# Slow vibrations keep heat conduction above its floor

In a crystal lattice, heat travels with vibrations that lose their energy to one another, faster as the temperature rises. A common estimate of the least possible conduction, Cahill's, gives each vibration a lifetime of half its own period. The curves here come from formulas fed with the elastic moduli and thermal expansion of a model crystal, with lifetimes assumed to fall as the inverse square of frequency. "Lifetime" means the time in which the energy falls to 1/e.

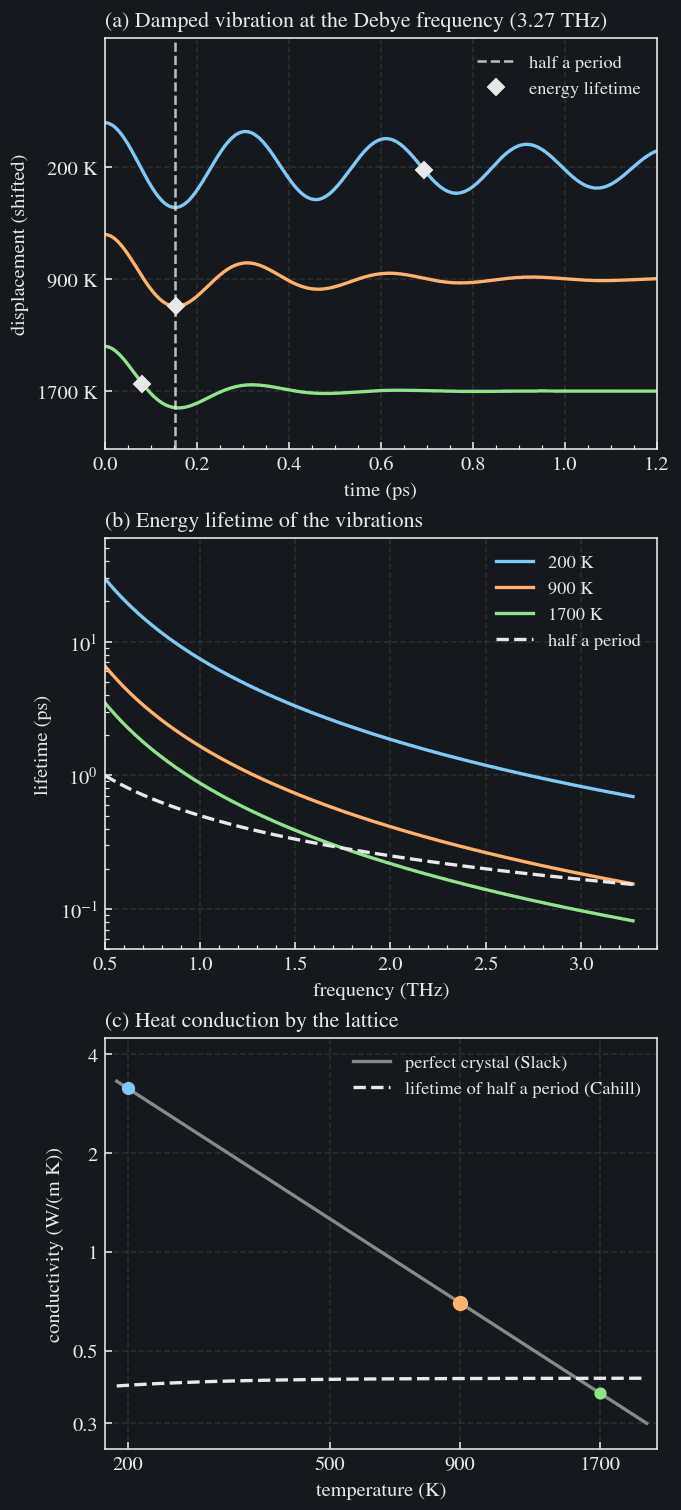

Read from panels (b) and (c), good to roughly 5–10%:

| | Lifetime at 1 THz (ps) | Lifetime at the top frequency, 3.27 THz (ps) | Conductivity, grey line (W/(m K)) | Floor, dashed line (W/(m K)) |
|---|---|---|---|---|
| 200 K | 7.5 | 0.7 | 3.1 | 0.39 |
| 900 K | 1.7 | 0.15 | 0.70 | 0.41 |
| 1700 K | 0.9 | 0.08 | 0.37 | 0.41 |
| Half a period | 0.5 | 0.15 | – | – |

**The 900 K row.** The fastest vibrations have reached the limit: in panel (a), the orange diamond sits in the first trough. Yet the conductivity is still $0.70/0.41 \approx 1.7$ times the floor. The surplus exists because the slower vibrations are not at the limit; at 1 THz they live more than three times as long as half a period.

Its size follows from two areas. The number of vibrations per frequency interval grows as $f^2$, where $f$ is the frequency. Multiplied by a lifetime that falls as $1/f^2$, this gives every interval the same share of the conduction: a rectangle. With half a period, which falls as $1/f$, the share grows in proportion to $f$: a triangle. At 900 K the two have the same height at the top frequency, so the rectangle has twice the area. The figure gives 1.7 rather than 2 because the floor treats longitudinal and transverse waves with their own speeds, while the grey line uses one average speed. This raises the floor by nearly a fifth.

**The 1700 K row.** The top lifetime is now only about half the limit. Find where the green curve crosses the dashed one in panel (b), and divide that frequency by 3.27 THz. The result is the share of the conduction carried by vibrations still above the limit: slightly more than half. Its cube is their share of all vibrations: about 15%. Yet this slow minority makes up for all the others: a rectangle just over half as high as the triangle has slightly more area. The grey line lies 10% below the floor only because of the different speeds.

With the average speed in both, the lines would cross where the top lifetime is exactly half the limit, near 1800 K. Only beyond that would the short lives of the fast vibrations outweigh the slow ones' surplus. If no lifetime could fall below half a period, that surplus would remain, and the conductivity would level off towards this equal-speed floor from above.